\section*{Texture average for a bamboo line of a hexagonal metal}

A bamboo line is a chain of grains, each of which fills the whole cross-section of the line. In a hexagonal metal the resistivity of a grain depends on the angle $\theta$ between its $c$ axis and the line. With the current density directed along the line and the grains in series, the bulk contribution to the line resistivity is
\begin{equation}
\bar\rho=\rho_a+(\rho_c-\rho_a)\,\langle\cos^2\theta\rangle ,
\label{eq:main}
\end{equation}
where $\rho_c$ and $\rho_a$ are the resistivities along and perpendicular to the $c$ axis, and the average is weighted by grain length. This page derives \eqref{eq:main}, bounds the error made by directing the current density along the line, and evaluates the average for several textures.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The line runs along the unit vector $\hat{x}$ from $x=0$ to $x=L$. Its cross-section is a rectangle of area $A$, the same at every $x$, and $b$ denotes the longer side of the rectangle.
\item Grain $i$ has length $\ell_i$, with $\sum_i\ell_i=L$. Grain boundaries are planes perpendicular to $\hat{x}$. The $c$ axis of grain $i$ is the unit vector $\mathbf n_i$, and $\cos\theta_i=\mathbf n_i\cdot\hat{x}$.
\item Inside each grain Ohm's law holds locally, $\mathbf E=\boldsymbol\rho\,\mathbf J$, with the bulk resistivity tensor of the crystal. The inverse tensor is $\boldsymbol\sigma=\boldsymbol\rho^{-1}$. Both are positive definite.
\item The current is steady and temperature is uniform. There is no magnetic field, and the metal has no magnetic order. The side walls are insulating.
\item The term ``bulk contribution'' means that the resistance added by scattering at side walls and at grain boundaries is left out. The potential and the normal current density are therefore continuous across a grain boundary.
\end{enumerate}

The sign of $\mathbf n_i$ is arbitrary. It drops out below because $\mathbf n_i$ enters the resistivity twice.

\subsection*{Step 1: the resistivity tensor of one grain}

Without a magnetic field and without magnetic order, Onsager's relation makes $\boldsymbol\rho$ symmetric. Put the third coordinate axis along $c$ and write
\begin{equation}
\boldsymbol\rho=\begin{pmatrix}M&\mathbf v\\ \mathbf v^{T}&\rho_c\end{pmatrix},
\end{equation}
with a symmetric $2\times2$ block $M$ and a two-component column $\mathbf v$. The point group of the hcp structure contains a rotation by $\alpha=\pi/3$ about $c$. By Neumann's principle the tensor is unchanged by this rotation. If $D(\alpha)$ is the $2\times2$ rotation matrix, then
\begin{equation}
D(\alpha)\,\mathbf v=\mathbf v,\qquad D(\alpha)\,M\,D(\alpha)^{T}=M .
\label{eq:inv}
\end{equation}

The first condition reads $[D(\alpha)-1]\mathbf v=0$. Since
\begin{equation}
\det[D(\alpha)-1]=2-2\cos\alpha=1\neq0 ,
\end{equation}
it follows that $\mathbf v=0$.

For the second condition, split $M$ into a multiple of the unit matrix and a traceless part:
\begin{equation}
M=\rho_a\begin{pmatrix}1&0\\0&1\end{pmatrix}+\begin{pmatrix}p&q\\q&-p\end{pmatrix}.
\end{equation}
The rotation leaves the first part alone and changes the second according to
\begin{equation}
\begin{pmatrix}p\\q\end{pmatrix}\;\to\;D(2\alpha)\begin{pmatrix}p\\q\end{pmatrix}.
\end{equation}
Invariance requires $[D(2\alpha)-1](p,q)^T=0$. The determinant is now $2-2\cos2\alpha=3$, so $p=q=0$.

The tensor thus has the value $\rho_a$ for all directions perpendicular to $c$ and $\rho_c$ along $c$. In a form that needs no special axes,
\begin{equation}
\boldsymbol\rho=\rho_a\,\mathbf 1+(\rho_c-\rho_a)\,\mathbf n\,\mathbf n^{T}.
\label{eq:tensor}
\end{equation}
To check this, apply it to $\mathbf n$, which gives $\rho_c\mathbf n$, and to any vector perpendicular to $\mathbf n$, which gives $\rho_a$ times that vector. A rotation of the grain about its own $c$ axis does not change \eqref{eq:tensor}.

\subsection*{Step 2: current along the line in one grain}

Let the current density be $\mathbf J=J\hat{x}$. Equation \eqref{eq:tensor} gives the field
\begin{equation}
\mathbf E=J\left[\rho_a\hat{x}+(\rho_c-\rho_a)\cos\theta\;\mathbf n\right].
\label{eq:field}
\end{equation}
Its component along the line is
\begin{equation}
E_x=J\,\rho(\theta),\qquad \rho(\theta)=\rho_a+(\rho_c-\rho_a)\cos^2\theta .
\label{eq:single}
\end{equation}
Let $\mathbf n_\perp=\mathbf n-\cos\theta\,\hat{x}$ be the part of $\mathbf n$ perpendicular to the line, of length $\sin\theta$. The transverse field is
\begin{equation}
\mathbf E_\perp=J\,\mathbf t,\qquad \mathbf t=(\rho_c-\rho_a)\cos\theta\;\mathbf n_\perp,\qquad |\mathbf t|^2=(\rho_c-\rho_a)^2\sin^2\theta\cos^2\theta .
\label{eq:t}
\end{equation}
Charge on the side walls supplies this field. It vanishes when the $c$ axis is parallel or perpendicular to the line, or when $\rho_a=\rho_c$.

The boundary condition at the side walls decides which tensor element enters. Suppose that $\mathbf E_\perp$ were set to zero in place of $\mathbf J_\perp$. The ratio $E_x/J_x$ would then be $1/\sigma_{xx}$, with
\begin{equation}
\sigma_{xx}=\frac{\sin^2\theta}{\rho_a}+\frac{\cos^2\theta}{\rho_c}.
\end{equation}
The two candidates differ by
\begin{equation}
\rho(\theta)-\frac1{\sigma_{xx}}=\frac{(\rho_c-\rho_a)^2\sin^2\theta\cos^2\theta}{\rho_c\sin^2\theta+\rho_a\cos^2\theta}\;\ge0 .
\label{eq:diff}
\end{equation}
Whenever this difference is nonzero, the choice $\mathbf E_\perp=0$ comes with a transverse current density proportional to $\mathbf n_\perp$. A uniform current density of that kind would cross an insulating wall. The uniform solution allowed by the walls is $\mathbf J=J\hat{x}$, and \eqref{eq:single} belongs to it.

\subsection*{Step 3: grains in series}

Direct the current density along $\hat{x}$ in every grain. Charge conservation and the constant cross-section then give the same $J=I/A$ in all grains, where $I$ is the total current. The voltage along the line is the sum of the longitudinal drops,
\begin{equation}
V_s=\sum_iE_{x,i}\,\ell_i=\frac{I}{A}\sum_i\rho(\theta_i)\,\ell_i .
\end{equation}
Define $\bar\rho$ by $R_s=V_s/I=\bar\rho L/A$. Then
\begin{equation}
\bar\rho=\sum_i\frac{\ell_i}{L}\,\rho(\theta_i)=\rho_a+(\rho_c-\rho_a)\langle\cos^2\theta\rangle,\qquad
\langle\cos^2\theta\rangle=\frac{\sum_i\ell_i\cos^2\theta_i}{\sum_i\ell_i},
\label{eq:series}
\end{equation}
which is \eqref{eq:main}.

The weight matters when orientation and grain length are correlated. Write an overline with subscript $N$ for the average in which each grain counts once. With $u_i=\cos^2\theta_i$,
\begin{equation}
\langle u\rangle=\frac{\overline{(\ell u)}_N}{\overline{\ell}_N}
=\overline{u}_N+\frac{\overline{\left[(\ell-\overline{\ell}_N)(u-\overline{u}_N)\right]}_N}{\overline{\ell}_N}.
\label{eq:cov}
\end{equation}
A count of grains gives the right average if the covariance in the last term is zero. Otherwise each measured orientation has to be multiplied by its grain length.

\subsection*{Step 4: what directing the current costs}

Two neighbouring grains generally have different $\mathbf t$. The field \eqref{eq:field} then has a jump in its tangential component at their boundary, which a gradient field with a continuous potential cannot have. The true current therefore bends near such a boundary. Two variational bounds enclose the true bulk resistance $R$. For both, the end faces are equipotential contacts at potentials $V$ and $0$, and $\phi$, $\mathbf E=-\nabla\phi$ and $\mathbf J=\boldsymbol\sigma\mathbf E$ denote the true solution.

\textbf{Upper bound.} Take the trial current density $\mathbf J'=(I/A)\hat{x}$. It has no divergence, does not cross the side walls and carries the same total current as $\mathbf J$. Its dissipation is
\begin{equation}
\int\mathbf J'\cdot\boldsymbol\rho\mathbf J'\,dV=I^2R+2\int(\mathbf J'-\mathbf J)\cdot\mathbf E\,dV+\int(\mathbf J'-\mathbf J)\cdot\boldsymbol\rho(\mathbf J'-\mathbf J)\,dV .
\end{equation}
In the middle term insert $\mathbf E=-\nabla\phi$ and integrate by parts. The side walls contribute nothing. On each end face $\phi$ is constant and the net flux of $\mathbf J'-\mathbf J$ is zero, so the term vanishes. The last term is not negative. The left side equals $I^2R_s$ by \eqref{eq:single}, and hence $R\le R_s$.

\textbf{Lower bound.} Let $\phi'$ be any continuous trial potential with the true values on the end faces, and $\mathbf E'=-\nabla\phi'$. Expanding about $\mathbf E$ gives
\begin{equation}
\int\mathbf E'\cdot\boldsymbol\sigma\mathbf E'\,dV=\frac{V^2}{R}+2\int(\mathbf E'-\mathbf E)\cdot\mathbf J\,dV+\int(\mathbf E'-\mathbf E)\cdot\boldsymbol\sigma(\mathbf E'-\mathbf E)\,dV .
\end{equation}
The middle term vanishes because $\phi'-\phi$ is zero on the end faces and $\mathbf J$ does not cross the side walls. Therefore
\begin{equation}
\frac{V^2}{R}\le\int\mathbf E'\cdot\boldsymbol\sigma\mathbf E'\,dV .
\label{eq:dirichlet}
\end{equation}

Since $R$ does not depend on the drive, choose $V=J\bar\rho L$ with a constant $J$. Let $\mathbf r$ be the transverse position measured from the centre of the cross-section, and take
\begin{equation}
\phi'=V-J\int_0^x\rho(x')\,dx'-\chi(x)\,J\,\mathbf t\cdot\mathbf r .
\end{equation}
Here $\rho(x')$ is the value of \eqref{eq:single} in the grain at $x'$. In each grain $\chi$ rises linearly from 0 to 1 over a distance $d=b/2$, stays at 1, and falls linearly to 0 over the last distance $d$. This requires $\ell_i\ge b$. The potential is continuous because $\chi=0$ at each boundary, and it has the required end values.

The trial field is \eqref{eq:field} plus a correction confined to the end layers of each grain,
\begin{equation}
\boldsymbol\delta=J\left[\chi'(\mathbf t\cdot\mathbf r)\,\hat{x}-(1-\chi)\,\mathbf t\right].
\end{equation}
As $\boldsymbol\sigma$ maps the field \eqref{eq:field} to $J\hat{x}$,
\begin{equation}
\mathbf E'\cdot\boldsymbol\sigma\mathbf E'=J^2\rho(\theta)+2J\delta_x+\boldsymbol\delta\cdot\boldsymbol\sigma\boldsymbol\delta .
\label{eq:expand}
\end{equation}
The term linear in $\delta_x$ integrates to zero over the cross-section, since the mean of $\mathbf r$ is zero. For the last term let $\rho_{\min}$ be the smaller of $\rho_a$ and $\rho_c$. The largest eigenvalue of $\boldsymbol\sigma$ is $1/\rho_{\min}$, so $\boldsymbol\delta\cdot\boldsymbol\sigma\boldsymbol\delta\le|\boldsymbol\delta|^2/\rho_{\min}$.

Over a rectangle, the mean square of the component of $\mathbf r$ along any transverse direction is at most $b^2/12$. One end layer therefore satisfies
\begin{equation}
\int_{\text{layer}}|\boldsymbol\delta|^2dV\le J^2A|\mathbf t|^2\left(\frac d3+\frac{b^2}{12d}\right)=J^2A|\mathbf t|^2\,\frac b3 ,
\label{eq:layer}
\end{equation}
where $d=b/2$ was used in the last step. Each grain has two such layers. Summing over grains and inserting \eqref{eq:t} gives
\begin{equation}
\int\mathbf E'\cdot\boldsymbol\sigma\mathbf E'\,dV\le J^2A\bar\rho L(1+\varepsilon),\qquad
\varepsilon=\frac{2b\,(\rho_c-\rho_a)^2}{3\,\rho_{\min}\,\bar\rho\,L}\sum_i\sin^2\theta_i\cos^2\theta_i .
\end{equation}
With $V=J\bar\rho L$ in \eqref{eq:dirichlet}, and with the upper bound,
\begin{equation}
\frac{R_s}{1+\varepsilon}\le R\le R_s .
\label{eq:bracket}
\end{equation}

Let $\bar\ell$ be the mean grain length, so that the number of grains is $L/\bar\ell$. Because $\sin^2\theta\cos^2\theta\le\frac14$ and $\bar\rho\ge\rho_{\min}$,
\begin{equation}
\varepsilon\le\frac{b}{6\,\bar\ell}\,\frac{(\rho_c-\rho_a)^2}{\rho_{\min}^2}.
\label{eq:epsmax}
\end{equation}
For fixed $\rho_a$ and $\rho_c$ the bound tends to zero as $b/\bar\ell\to0$ with every $\ell_i\ge b$. In that limit the insulating walls themselves direct the current along the line, and $R/R_s\to1$.

\subsection*{Step 5: averages for given textures}

\textbf{Random texture.} Let each $\mathbf n_i$ be distributed uniformly over the sphere, independently of the grain lengths. The squares of the three Cartesian components of $\mathbf n$ sum to 1 and have equal expectation values, so each expectation value is $\frac13$. The direct integral agrees:
\begin{equation}
\frac12\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=\frac13 .
\end{equation}
The expected bulk resistivity is
\begin{equation}
\bar\rho_{\mathrm{random}}=\frac{2\rho_a+\rho_c}{3}.
\label{eq:random}
\end{equation}

A line with finitely many grains scatters about this value. The expectation value of $\cos^4\theta$ is $\frac15$, so the variance of $\cos^2\theta$ is $\frac15-\frac19=\frac4{45}$. If the orientations of different grains are independent, the variances add with the squared weights $(\ell_i/L)^2$. For $N$ grains of equal length the standard deviation is
\begin{equation}
s=|\rho_c-\rho_a|\sqrt{\frac{4}{45N}} .
\label{eq:sd}
\end{equation}

\textbf{Fibre texture about the vertical.} Let the line be horizontal, and let the $c$ axis of a grain be tilted by $\beta$ from the vertical, with azimuth $\psi$ measured from the line. Then $\cos\theta=\sin\beta\cos\psi$. If $\psi$ is uniformly distributed and independent of $\beta$ and of grain length, the mean of $\cos^2\psi$ is $\frac12$, and the expected resistivity is
\begin{equation}
\bar\rho_{\mathrm{fibre}}=\rho_a+\tfrac12(\rho_c-\rho_a)\langle\sin^2\beta\rangle .
\label{eq:fibre}
\end{equation}
For $\mathbf n$ uniform over the sphere $\langle\sin^2\beta\rangle=\frac23$, which returns \eqref{eq:random}.

\textbf{All $c$ axes vertical.} Now $\beta=0$ and $\theta_i=\pi/2$ in every grain, so
\begin{equation}
\bar\rho_{\mathrm{vertical}}=\rho_a .
\label{eq:vertical}
\end{equation}
The rotation of each grain about the vertical is arbitrary, because \eqref{eq:tensor} does not depend on it. Moreover $\mathbf t=0$ in every grain. The trial potential then needs no end layers, the condition $\ell_i\ge b$ falls away, and \eqref{eq:bracket} holds with $\varepsilon=0$. Under the listed premises the bulk resistance is therefore equal to $\rho_aL/A$ for any set of grain lengths.

\subsection*{Numerical illustration: a horizontal line with all $c$ axes vertical}

Take a model line with the hcp structure listed for ruthenium (compiled by Mehl, 1996). Its principal resistivities are assumed to be $\rho_a=80\ \Omega\,\mathrm{nm}$ and $\rho_c=60\ \Omega\,\mathrm{nm}$, where $10\ \Omega\,\mathrm{nm}=1\ \mu\Omega\,\mathrm{cm}$. The resistances below are those of the model. The line is 20 nm wide, 40 nm high and 1000 nm long, and consists of grains 50 nm long.

With all $c$ axes vertical, \eqref{eq:vertical} gives
\begin{equation}
R_{\mathrm{vertical}}=\frac{\rho_aL}{A}=100\ \Omega .
\end{equation}

For comparison, give the same line random texture. Equation \eqref{eq:random} yields an expected resistivity of 73.3 $\Omega\,$nm and an expected series resistance of 91.7 $\Omega$. By \eqref{eq:sd} the standard deviation between such lines is 1.67 $\Omega$. The grains are longer than the longer side of the cross-section, so \eqref{eq:epsmax} applies and gives $\varepsilon\le1.5\,\%$. The true bulk resistance of each random line thus lies below its series value by at most this percentage.

In the model $\rho_c<\rho_a$, so the bulk resistance with all $c$ axes vertical lies above the expected series resistance for random texture, by 9.09 \% of the latter. The vertical texture selects $\rho_a$ in every grain, whereas the random texture mixes in one third of $\rho_c$.

Compared with random texture, a fibre texture with the same tilt $\beta$ in every grain gives the model line a higher expected series resistance at small tilt and a lower one at large tilt, with equality at $\beta=54.7^\circ$. The figure shows both resistances against $\beta$ for uniformly distributed azimuths, with $\rho_a=80\ \Omega\,\mathrm{nm}$, $\rho_c=60\ \Omega\,\mathrm{nm}$ and a line 20 nm wide, 40 nm high and 1000 nm long. The curve starts at $R_{\mathrm{vertical}}$ for $\beta=0$ and falls to 87.5 $\Omega$ when all $c$ axes lie in the horizontal plane.

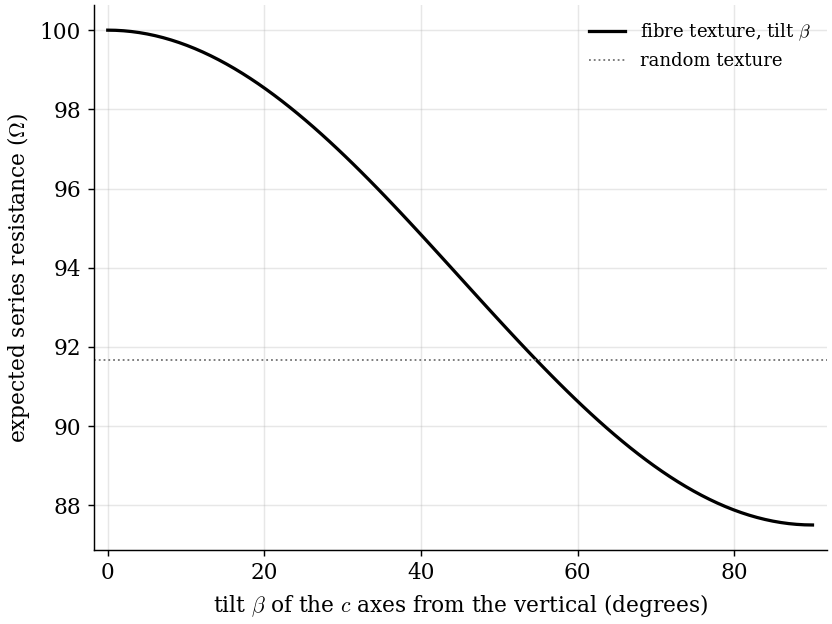

